# Water-vapour limit for sapphire nitridation

For

$$\mathrm{Al_2O_3+2\,NH_3\rightleftharpoons 2\,AlN+3\,H_2O},$$

let $w$ and $p_N$ be the water and ammonia pressures at the surface. With ideal gases, unit solid activities and this reaction alone considered, AlN can form from sapphire only if

$$w<w_*=(Kp^\circ p_N^2)^{1/3},\qquad p^\circ=1\ \text{bar}.$$

**Comment 1: where the bar went.** The reaction Gibbs energy is

$$\Delta G=RT\ln\frac{w^3}{Kp^\circ p_N^2},$$

which is negative exactly when $w<w_*$. Here $K$ is dimensionless. Replacing $p^\circ$ by $\lambda p^\circ$ replaces $K$ by $K/\lambda$, so the product $Kp^\circ$, a pressure, is what matters. The dimensionless form is

$$\frac{w_*}{p_N}=\left(\frac{Kp^\circ}{p_N}\right)^{1/3}.$$

The limit exceeds the ammonia pressure for $p_N<Kp^\circ$ and lies below it for $p_N>Kp^\circ$. At fixed local $p_N$ the power law has no correction, and hydrogen does not enter. Corrections arise when $p_N$ itself depends on $w$ or on ammonia dissociation.

**Comment 2: numbers for the setting.** Take 1050 °C, a total pressure $P=$ 40 kPa and an ammonia feed fraction $x_0=$ 0.5, the rest hydrogen. The model assumes a temperature-independent reaction enthalpy $\Delta H^\circ=$ 400 kJ/mol and entropy $\Delta S^\circ=$ 170 J/(mol K), per reaction as written. Then

$$K=\exp\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right)$$

gives $K=$ 1.23 × 10⁻⁷. Without dissociation, and before water dilutes the gas, $p_N=x_0P$ and $w_*=$ 170 Pa. The crossover $p_N=Kp^\circ$ lies at 0.0123 Pa. These and the following limits are results of the model.

**Comment 3: water displaces ammonia.** Let $f$ be the ammonia fraction of the gas without its water. At fixed total pressure, $p_N=f(P-w)$. Setting $u=w/P$ at the limit gives

$$u^3=g(1-u)^2,\qquad g=\frac{Kp^\circ f^2}{P}.$$

Since $u^3/(1-u)^2$ rises from zero to infinity on $0<u<1$, there is one root. Iterating $u=g^{1/3}(1-u)^{2/3}$ for small $g$, and $1-u=g^{-1/2}u^{3/2}$ for large $g$, yields

$$u=g^{1/3}-\tfrac23g^{2/3}+\dots,\qquad u=1-g^{-1/2}+\tfrac32g^{-1}+\dots$$

The leading terms meet at $g=1$, where the root is $u=$ 0.570. At high $P$, therefore, the permitted water pressure grows as $P^{2/3}$ while its mole fraction falls as $P^{-1/3}$. At low $P$ the permitted fraction approaches one. For $f=x_0$ the crossover is at $P=$ 0.00307 Pa. In the setting, displacement lowers the limit by 0.28 %.

**Comment 4: the reaction makes its own water.** Seal initially dry gas at constant volume and temperature, with initial ammonia pressure $p_i=x_0P$ and no dissociation. Stoichiometry gives $p_N=p_i-2w/3$. With $u=2w/(3p_i)$, equilibrium obeys the same cubic, now with

$$g=\frac{8Kp^\circ}{27p_i}.$$

For $p_i\gg 8Kp^\circ/27$, $w\simeq(Kp^\circ p_i^2)^{1/3}$, with relative correction $-\tfrac49(Kp^\circ/p_i)^{1/3}$. For $p_i\ll 8Kp^\circ/27$, $w\simeq\tfrac32p_i$, with relative correction $-g^{-1/2}$: ammonia is nearly exhausted.

A gas layer of height $H$ converts a sapphire depth

$$d=\frac{wH}{3n k_BT},\qquad n=\frac{6}{(\sqrt3/2)a^2c},$$

because each Al₂O₃ unit releases three water molecules and the hexagonal cell holds six units. Compiled lattice constants $a=$ 4.7589 Å and $c=$ 12.991 Å (F. Lallet 2009, room temperature presumed) define $n$ and the depth scale. For $H=$ 1 cm, $d=$ 1.31 nm. Depth grows linearly with $H$ until it reaches the sapphire thickness $D$, at $H=3nk_BTD/w$; beyond that, $d=D$.

**Comment 5: feed ammonia is not surface ammonia.** If a fraction $\alpha$ dissociates into nitrogen and hydrogen, each mole lost produces two moles of gas. Hence

$$f=\frac{x_0(1-\alpha)}{1+\alpha x_0}.$$

For small $g$, the limit changes by the factor $F=[(1-\alpha)/(1+\alpha x_0)]^{2/3}$. Its two ends are

$$F=1-\tfrac23(1+x_0)\alpha+\dots,$$

$$F=\left(\frac{\delta}{1+x_0}\right)^{2/3}\left[1+\frac{2x_0\delta}{3(1+x_0)}+\dots\right],\quad \delta=1-\alpha.$$

Taking $F=1/2$ as the crossover gives

$$\alpha_{1/2}=\frac{1-2^{-3/2}}{1+2^{-3/2}x_0},$$

here 0.549. An assumed $\alpha=$ 0.8 lowers the limit to 46.4 Pa. For small $x_0$, the limit scales as $x_0^{2/3}(1-\tfrac23\alpha x_0+\dots)$; the scale $\alpha x_0=1$ is reached only at $\alpha=x_0=1$.

**Comment 6: temperature.** At fixed $p_N$, define $\Theta=\Delta H^\circ/(3R)$. Then

$$w_*=w_\infty e^{-\Theta/T},\qquad w_\infty=e^{\Delta S^\circ/(3R)}(p^\circ p_N^2)^{1/3}.$$

For $T\gg\Theta$, $w_*=w_\infty(1-\Theta/T+\dots)$; for $T\ll\Theta$, it is exponentially small relative to $w_\infty$. The formal crossover is $\Theta=$ 1.60 × 10⁴ K, above the setting's temperature. For a small change $\theta$,

$$\ln\frac{w_*(T+\theta)}{w_*(T)}=\frac{\Theta\theta}{T^2}-\frac{\Theta\theta^2}{T^3}+\dots$$

The local scale $T^2/\Theta$ is 109 K.

The water-pressure limit $w_*$ is plotted against temperature for $P=$ 40 kPa and $x_0=$ 0.5, without dissociation and with $\alpha$ held at 0.8, neglecting dilution by water. Each curve is the upper bound on the water pressure at which AlN can form. Both rise steeply with temperature, and dissociation lowers the limit by the same factor throughout.

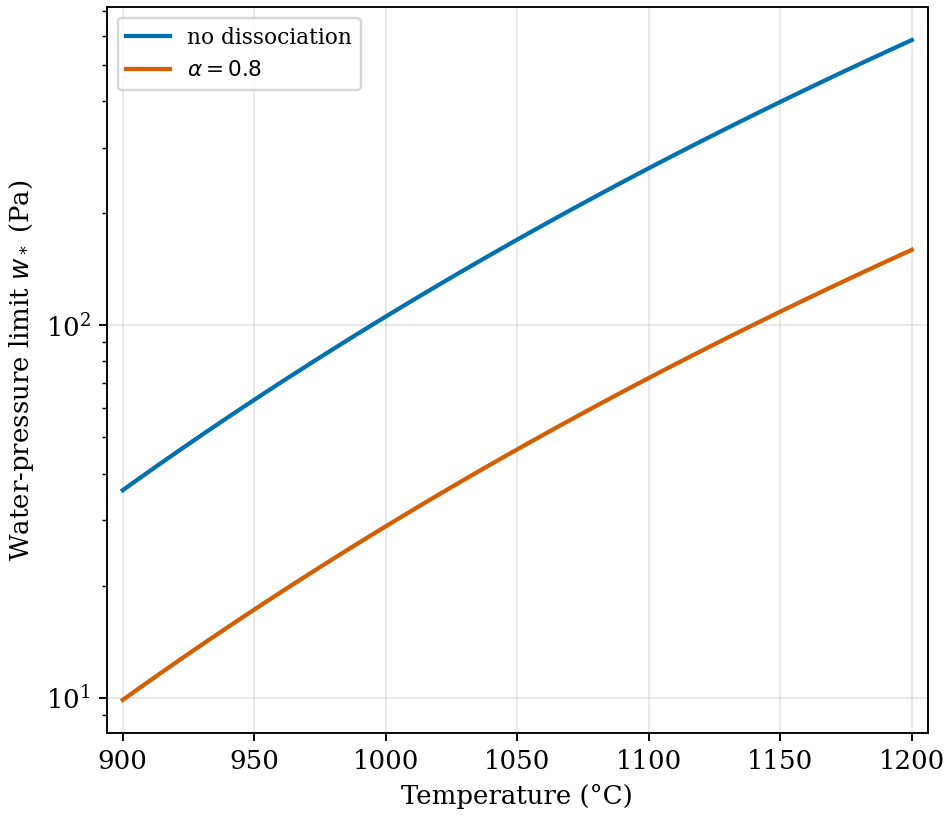

